# Energy of desorbed hydrogen from the temperature dependence of sticking: a wrong derivation and its repair

The mean translational energy of desorbed molecules follows from a temperature derivative of the sticking probability. The attempt in Section 2 takes that derivative with gas and surface heated together, and **it is wrong**. The setting is H₂ leaving Ge(100) at $T$ = 570 K, represented by a model surface with assumed parameters.

## 1. Comments on the premises

**On the word "flux".** The gas is ideal, and its translation is classical with temperature $T_g$. Let $E$ be the translational energy of a molecule far from the surface. Molecules arrive at a rate proportional to their normal velocity $v_\perp$, so the Maxwell distribution is weighted by $v_\perp$. Since $v_\perp dv_\perp$ is proportional to $dE_\perp$, the normal energy $E_\perp$ has the distribution $e^{-E_\perp/k_BT_g}/k_BT_g$. The energy $E_\parallel$ of the two parallel components is independent of $E_\perp$ and has a distribution of the same form. Their convolution gives the distribution of $E=E_\perp+E_\parallel$:

$$f(E;T_g)=\frac{E}{(k_BT_g)^2}\,e^{-E/k_BT_g}. \tag{1}$$

Its mean is $2k_BT_g$, which is 0.0982 eV at 570 K. This is the mean energy of a thermal flux, and it is the reference for every excess of translational energy below.

**On "the" temperature.** A collision is specified by the energy and direction of the molecule, its rotational and vibrational state, and the state of the surface before impact. The probability of sticking in such a fully specified collision is a matter of mechanics and contains no temperature. Temperatures enter through the populations, which are taken as independent and canonical: $T_g$ for translation, $T_i$ for the internal states and $T_s$ for the surface. The hydrogen coverage is held fixed throughout.

Averaging over the directions of the thermal flux, the internal states and the surface states gives a sticking probability $s(E;T_i,T_s)$. The remaining average over energy defines the flux-averaged sticking probability,

$$S(T_g,T_i,T_s)=\int_0^\infty s(E;T_i,T_s)\,f(E;T_g)\,dE. \tag{2}$$

Its value with all three temperatures equal is written $S_{\rm eq}(T)=S(T,T,T)$.

**On "by detailed balance".** The dynamics is taken to be invariant under time reversal. In equilibrium at $T$, each sticking process then occurs at the same rate as its reverse, which is a desorption process. To carry this over to desorption into vacuum, we assume that the adsorbed layer stays in thermal equilibrium with the solid and that removing the gas leaves the desorption rates unchanged at the given coverage. The desorbed molecules then have the energy distribution of those that stick from a gas at $T$:

$$P_{\rm des}(E)=\frac{s(E;T,T)\,f(E;T)}{S_{\rm eq}(T)}. \tag{3}$$

The mean of this distribution, $\langle E\rangle_{\rm des}$, is the quantity sought.

**On the model surface.** One classical lattice coordinate $x$, with elastic energy $\kappa x^2/2$, changes the barrier to dissociation from $V_0$ to $V_0-gx$. The coordinate is frozen during a collision. A molecule sticks when $E_\perp$ exceeds the barrier it meets, whatever its internal state, and is reflected otherwise. With $u=gx$ and $\Lambda=g^2/(2\kappa)$, the elastic energy is $u^2/4\Lambda$. The barrier lowering $u$ is therefore Gaussian, with zero mean and variance

$$\sigma^2=2\Lambda k_BT_s .$$

The assumed parameters are $V_0$ = 1.0 eV and $\Lambda$ = 0.4 eV. Every sticking probability and desorption energy computed from them belongs to the model and is no measured property of germanium.

At given normal energy, the sticking probability is the probability that $u>V_0-E_\perp$:

$$s_\perp(E_\perp;T_s)=\tfrac12\,\mathrm{erfc}\!\left(\frac{V_0-E_\perp}{\sqrt2\,\sigma}\right). \tag{4}$$

**On the flux average of the model.** Write $\theta=k_BT_g$ and average (4) with the weight $e^{-E_\perp/\theta}/\theta$. Integration by parts gives

$$S=s_\perp(0;T_s)+\int_0^\infty e^{-E_\perp/\theta}\,G(E_\perp)\,dE_\perp\equiv A+B, \tag{5}$$

where $G=\partial s_\perp/\partial E_\perp$ is a normalised Gaussian of mean $V_0$ and variance $\sigma^2$. Completing the square shifts its centre to $m=V_0-\sigma^2/\theta$, and

$$A=\tfrac12\,\mathrm{erfc}\!\left(\frac{V_0}{\sqrt2\,\sigma}\right),\qquad B=\tfrac12\exp\!\left(-\frac{V_0}{\theta}+\frac{\sigma^2}{2\theta^2}\right)\mathrm{erfc}\!\left(-\frac{m}{\sqrt2\,\sigma}\right). \tag{6}$$

The term $A$ counts lattice configurations in which the barrier has vanished, and $B$ counts passages over a positive barrier. With gas and surface at 570 K, the width is $\sigma$ = 0.198 eV and $S_{\rm eq}$ = 4.41 × 10⁻⁶.

## 2. The wrong attempt

**The argument below is wrong, and so is its answer.** It runs as follows. Detailed balance refers to equilibrium, so gas and surface are given one common temperature, and the sticking probability is written

$$S_{\rm eq}(T)=\int_0^\infty s(E)\,f(E;T)\,dE. \tag{W1}$$

The common temperature is varied, and the derivative is applied to the Maxwell factor:

$$\frac{dS_{\rm eq}}{dT}=\int_0^\infty s(E)\,\frac{\partial f}{\partial T}\,dE. \tag{W2}$$

Equation (1) gives $k_BT^2\,\partial f/\partial T=(E-2k_BT)f$. Dividing (W2) by $S_{\rm eq}$ and using (3) then yields

$$\langle E\rangle_{\rm wrong}=2k_BT+E_a,\qquad E_a\equiv k_BT^2\,\frac{d\ln S_{\rm eq}}{dT}. \tag{W3}$$

Here $E_a$ is the Arrhenius energy, the negative slope of $\ln S_{\rm eq}$ against $1/k_BT$. Setting $T_g=T_s=T$ in (5) and (6) and differentiating gives $E_a$ = 0.596 eV. The attempt concludes that the desorbed molecules carry a mean translational energy of **0.694 eV (wrong)**.

## 3. The symptom

**The distribution contradicts its supposed mean.** Equation (3) supplies the whole distribution, so its mean can be found without any temperature derivative. In the model, sticking does not depend on the parallel energy, which keeps its thermal mean $k_BT$. Hence

$$\langle E\rangle_{\rm des}=k_BT+\frac{1}{S_{\rm eq}}\int_0^\infty E_\perp\,s_\perp(E_\perp;T)\,e^{-E_\perp/k_BT}\,\frac{dE_\perp}{k_BT}. \tag{7}$$

Numerical integration gives 0.341 eV, against 0.694 eV from (W3). Integrating the same distribution over $E_\perp+E_\parallel>\langle E\rangle_{\rm wrong}$ shows that 3.5 percent of the molecules exceed the supposed mean. Both calculations start from the same model and the same statement of detailed balance, so the disagreement has to come from a step between (3) and (W3).

**Two surfaces share one Arrhenius line.** A test without numerical integration uses two simpler surfaces. On the first, which is rigid, a molecule sticks when $E_\perp$ exceeds a fixed threshold $W$. Its flux-averaged sticking probability is $e^{-W/k_BT_g}$. By detailed balance the normal energy of the desorbed molecules has an exponential distribution that starts at $W$, so their mean translational energy is $W+2k_BT$.

On the second surface, a molecule of any energy sticks when the total energy $U$ of one classical harmonic oscillator of the lattice exceeds $W$. That energy has the distribution $e^{-U/k_BT_s}/k_BT_s$, so the sticking probability is $e^{-W/k_BT_s}$. It is independent of $E$ and cancels from (3). The desorbed flux is thermal, with mean energy $2k_BT$.

Both surfaces have $S_{\rm eq}=e^{-W/k_BT}$ at every temperature, yet their desorption energies differ by $W$. No formula that uses the function $S_{\rm eq}(T)$ alone can therefore give the desorption energy of both. Equation (W3) assigns $W+2k_BT$ to each and fails for the second.

**A factor that cancels changes the answer.** Multiply $s$ by any smooth function $r(T_s)$ with $0<r\le1$, such as the fraction of sites that are open to adsorption. The factor appears in the numerator and the denominator of (3), and the energy distribution is unchanged. The prediction (W3), however, shifts by $k_BT^2\,d\ln r/dT$. A valid expression for the mean of a distribution cannot change while the distribution stays the same.

## 4. The faulty line

**The error is in (W2), and the notation of (W1) hides it.** The symbol $s(E)$ stands for $s(E;T,T)$. When the common temperature changes, this function changes along with the Maxwell factor. The product rule gives

$$\frac{dS_{\rm eq}}{dT}=\int_0^\infty s\,\frac{\partial f}{\partial T_g}\,dE+\int_0^\infty\left(\frac{\partial s}{\partial T_i}+\frac{\partial s}{\partial T_s}\right)f\,dE, \tag{8}$$

with all derivatives taken at $T_g=T_i=T_s=T$. Line (W2) keeps the first integral and drops the second. In the model, heating the surface increases $\sigma$, and by (4) this raises the sticking probability at every normal energy below $V_0$. The attempt credits that gain to faster molecules, although it occurs at unchanged molecular energy.

**Equilibrium fixes the point of evaluation.** Detailed balance requires equal temperatures in (3). It places no condition on the direction in which the function $S(T_g,T_i,T_s)$ is differentiated at that point. The derivative serves to bring a factor $E$ into the integral, and the derivative with respect to $T_g$ does this while leaving $s$ untouched. The value of $E_a$ found in Section 2 is a correct Arrhenius energy; the mistake is to identify it with an excess of translational energy.

## 5. The mended derivation

**Differentiate with the surface and the internal states held fixed.** From (1),

$$\ln f=\ln E-2\ln(k_BT_g)-\frac{E}{k_BT_g},\qquad k_BT_g^2\,\frac{\partial f}{\partial T_g}=(E-2k_BT_g)\,f .$$

Because $0\le s\le1$ and $f$ decays exponentially, (2) may be differentiated under the integral sign. At fixed $T_i$ and $T_s$,

$$k_BT_g^2\,\frac{\partial\ln S}{\partial T_g}=\frac1S\int_0^\infty E\,s\,f\,dE-2k_BT_g. \tag{9}$$

The first term on the right is the mean energy of the molecules that stick. Now set all three temperatures equal to $T$. The weight $sf/S$ becomes the distribution (3), and

$$\boxed{\;\langle E\rangle_{\rm des}=2k_BT+k_BT^2\left(\frac{\partial\ln S}{\partial T_g}\right)_{T_i=T_s=T}\Bigg|_{T_g=T}\;} \tag{10}$$

This holds for any form of $s$, under the premises of a Maxwellian flux, time-reversal invariance, fixed coverage and a thermalised adsorbed layer whose desorption is unaffected by the gas.

Equation (10) removes the symptoms. It gives $W+2k_BT$ for the rigid surface and $2k_BT$ for the surface with the activated oscillator. A factor $r(T_s)$ adds to $\ln S$ a term that is independent of $T_g$ and has no effect on the result.

**The other two derivatives are energies too.** Each of the three populations has the form $w=\rho(y)\,e^{-y/k_BT_n}/Z(T_n)$, where $n$ stands for $g$, $i$ or $s$. Here $y$ is the corresponding energy, $\rho$ is a weight independent of temperature, and $Z$ normalises $w$. Differentiation gives $k_BT_n^2\,\partial w/\partial T_n=(y-\langle y\rangle_0)\,w$, with $\langle y\rangle_0$ the thermal mean. The step that led to (9) therefore applies to each temperature in turn:

$$\Delta_n\equiv k_BT^2\,\frac{\partial\ln S}{\partial T_n}\bigg|_{T_g=T_i=T_s=T}=\langle y\rangle_{\rm stick}-\langle y\rangle_0 . \tag{11}$$

Each $\Delta_n$ is the amount by which the mean energy in collisions that end in sticking exceeds the mean in all collisions. Under time reversal, $\Delta_g$ and $\Delta_i$ become the excess translational and internal energies of the desorbed molecule. The term $\Delta_s$ becomes the excess energy left in the surface as the molecule departs.

The chain rule for $S_{\rm eq}(T)=S(T,T,T)$ now reads

$$E_a=\Delta_g+\Delta_i+\Delta_s. \tag{12}$$

Since (10) states that $\langle E\rangle_{\rm des}=2k_BT+\Delta_g$, the error of the attempt is

$$\langle E\rangle_{\rm wrong}-\langle E\rangle_{\rm des}=\Delta_i+\Delta_s. \tag{13}$$

The attempt thus gives the right number precisely when $\Delta_i+\Delta_s=0$. A slope obtained with gas and surface heated together can still be used, provided that these two terms are determined separately and subtracted.

**The gas derivative of the model.** In (5), $A$ is independent of $\theta$, and applying $\theta^2\,\partial/\partial\theta$ to $B$ inserts a factor $E_\perp$ into its integral. Split this factor as $m+(E_\perp-m)$. The first part gives $mB$, and the second is the integral of a total derivative:

$$\theta^2\,\frac{\partial S}{\partial\theta}=mB+\sigma\varphi,\qquad \varphi=\frac{e^{-V_0^2/2\sigma^2}}{\sqrt{2\pi}}. \tag{14}$$

**The surface derivative of the model.** The surface temperature enters through $\sigma$, and $T_s\,\partial/\partial T_s=(\sigma/2)\,\partial/\partial\sigma$. From (6),

$$\frac{\partial A}{\partial\sigma}=\frac{V_0\varphi}{\sigma^2},\qquad \frac{\partial B}{\partial\sigma}=\frac{\sigma B}{\theta^2}-\left(\frac{V_0}{\sigma^2}+\frac1\theta\right)\varphi .$$

The terms containing $V_0\varphi/\sigma^2$ cancel in the sum. At equal temperatures $\sigma^2=2\Lambda\theta$ and $m=V_0-2\Lambda$, so

$$\Delta_g=\frac{(V_0-2\Lambda)B+\sigma\varphi}{A+B},\qquad \Delta_s=\frac{\Lambda B-\sigma\varphi/2}{A+B}. \tag{15}$$

The model's sticking is independent of the internal state, which makes $\Delta_i=0$.

## 6. The size of the error

**For the model of H₂ on Ge(100) at 570 K.** Equation (15) gives $\Delta_g$ = 0.243 eV and $\Delta_s$ = 0.353 eV. Their sum is the Arrhenius energy of Section 2, as (12) requires. The mended result is

$\langle E\rangle_{\rm des}$ = **0.341 eV**,

in agreement with the direct integral (7). The wrong value of 0.694 eV is too high by 0.353 eV, which amounts to a factor of 2.03. The surface accounts for 59 percent of the Arrhenius energy. For a molecular mass $M$ = 2.016 amu, the root-mean-square speed of the desorbed flux, $\sqrt{2\langle E\rangle/M}$, is 5.72 km/s, where the attempt gives 8.15 km/s.

**Where the missing energy is.** At a given displacement $u$, the fraction of the flux that sticks is the smaller of 1 and $e^{-(V_0-u)/k_BT}$. Weighting the Gaussian distribution of $u$ with this fraction and integrating gives a mean elastic energy of 0.377 eV in sticking collisions. The thermal mean is $k_BT/2$ = 0.0246 eV, and the difference equals $\Delta_s$, as (11) requires. The energy that the attempt wrongly gave to the molecule remains in the distorted lattice at the moment of desorption.

**The limit of a high barrier.** Let $V_0$ grow at fixed $\Lambda$ and $T$. The ratio $\varphi/B$ falls as $e^{-m^2/2\sigma^2}$, and $A/B$ vanishes with it because $A<\sigma\varphi/V_0$. Equation (15) reduces to

$$\Delta_g\to V_0-2\Lambda,\qquad \Delta_s\to\Lambda,\qquad E_a\to V_0-\Lambda. \tag{16}$$

The same division follows from minimising the total energy needed to react, $V_0-u+u^2/4\Lambda$. The minimum lies at $u=2\Lambda$, where the lattice supplies $\Lambda$ and the molecule supplies the remaining barrier $V_0-2\Lambda$. In this limit the error of the attempt is $\Lambda$.

**Dependence on the coupling.** The table keeps $V_0$ and $T$ fixed and adds three smaller assumed values of $\Lambda$. All entries follow from (15).

| $\Lambda$ (eV) | Correct mean (eV) | Wrong mean (eV) | Error $\Delta_s$ (eV) | Wrong/correct |
|---|---|---|---|---|
| 0.1 | 0.898 | 0.998 | 0.100 | 1.11 |
| 0.2 | 0.698 | 0.898 | 0.200 | 1.29 |
| 0.3 | 0.501 | 0.797 | 0.296 | 1.59 |
| 0.4 | 0.341 | 0.694 | 0.353 | 2.03 |

The first row reproduces the limit (16) to the figures shown. Down the table the error grows while the correct mean falls, so the ratio rises on both counts.

The wrong mean (W3) lies above the correct mean (10) at every coupling in the figure, which shows both, with their difference $\Delta_s$, against $\Lambda$ at $V_0$ = 1.0 eV and $T$ = 570 K. At weak coupling the error equals $\Lambda$ and the correct mean falls twice as steeply as the wrong one, as (16) predicts. Beyond the last row of the table, $\Lambda$ = 0.4 eV, the error passes through a broad maximum, while the correct mean continues to fall toward the thermal value $2k_BT$.

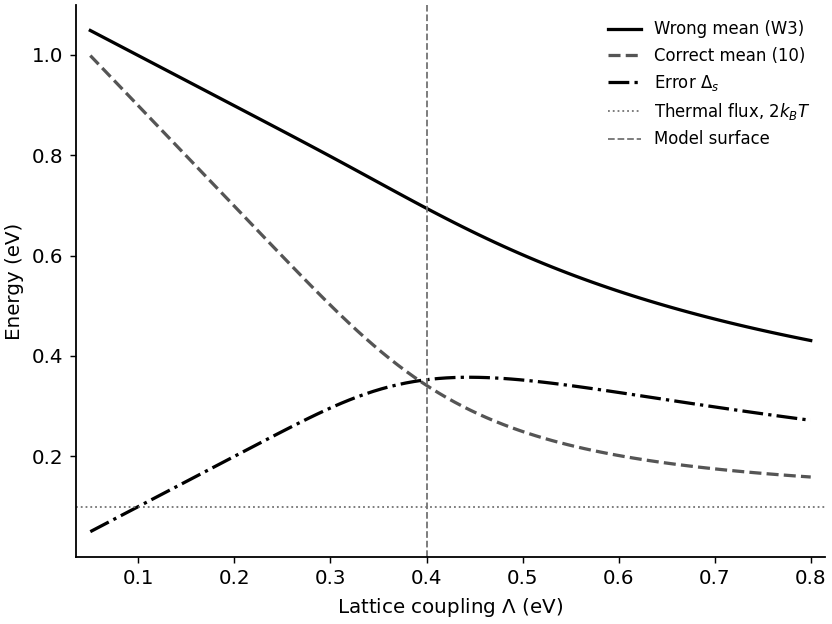

**On the sign of the error.** Equation (11) allows $\Delta_s$ to be negative. Take a site with two states, of which the lower accepts every molecule and the upper, higher by $W$, accepts none. Then $S=1/(1+e^{-W/k_BT_s})$ and $\Delta_s=-W/(1+e^{W/k_BT})$. The desorbed flux is thermal, but (W3) puts its mean below $2k_BT$. The wrong formula is therefore not an upper bound on the desorption energy.

**On holding the internal states fixed.** Heating a gas in internal equilibrium above a surface at fixed temperature varies $T_g$ and $T_i$ together, and the slope gives $\Delta_g+\Delta_i$. Consider a separate model with two vibrational levels a distance $\varepsilon$ apart, whose flux-averaged sticking probabilities at $T_g=T_s=T$ are $S_0$ and $\eta S_0$. With $q=e^{-\varepsilon/k_BT_i}$, the average is $S=S_0(1+\eta q)/(1+q)$, and at $T_i=T$

$$\Delta_i=\varepsilon\left(\frac{\eta q}{1+\eta q}-\frac{q}{1+q}\right). \tag{17}$$

For assumed values $\varepsilon$ = 0.5 eV and $\eta$ = 1000, this is 0.018 eV at 570 K. That amount would be miscounted as translational energy even with the surface temperature held constant.

**On evaluating at $T_g=T$.** Equation (9) holds at any gas temperature, but its weight $sf/S$ is identified with (3) at equal temperatures. For the model surface at 570 K and a gas at 300 K, (9) and (14) give 0.0913 eV as the mean energy of the molecules that stick. This describes adsorption from the colder gas and lies below the desorption energy of 0.341 eV. The slope in (10) has to be taken at fixed surface temperature and fixed internal populations, at the point where the gas temperature equals that of the surface.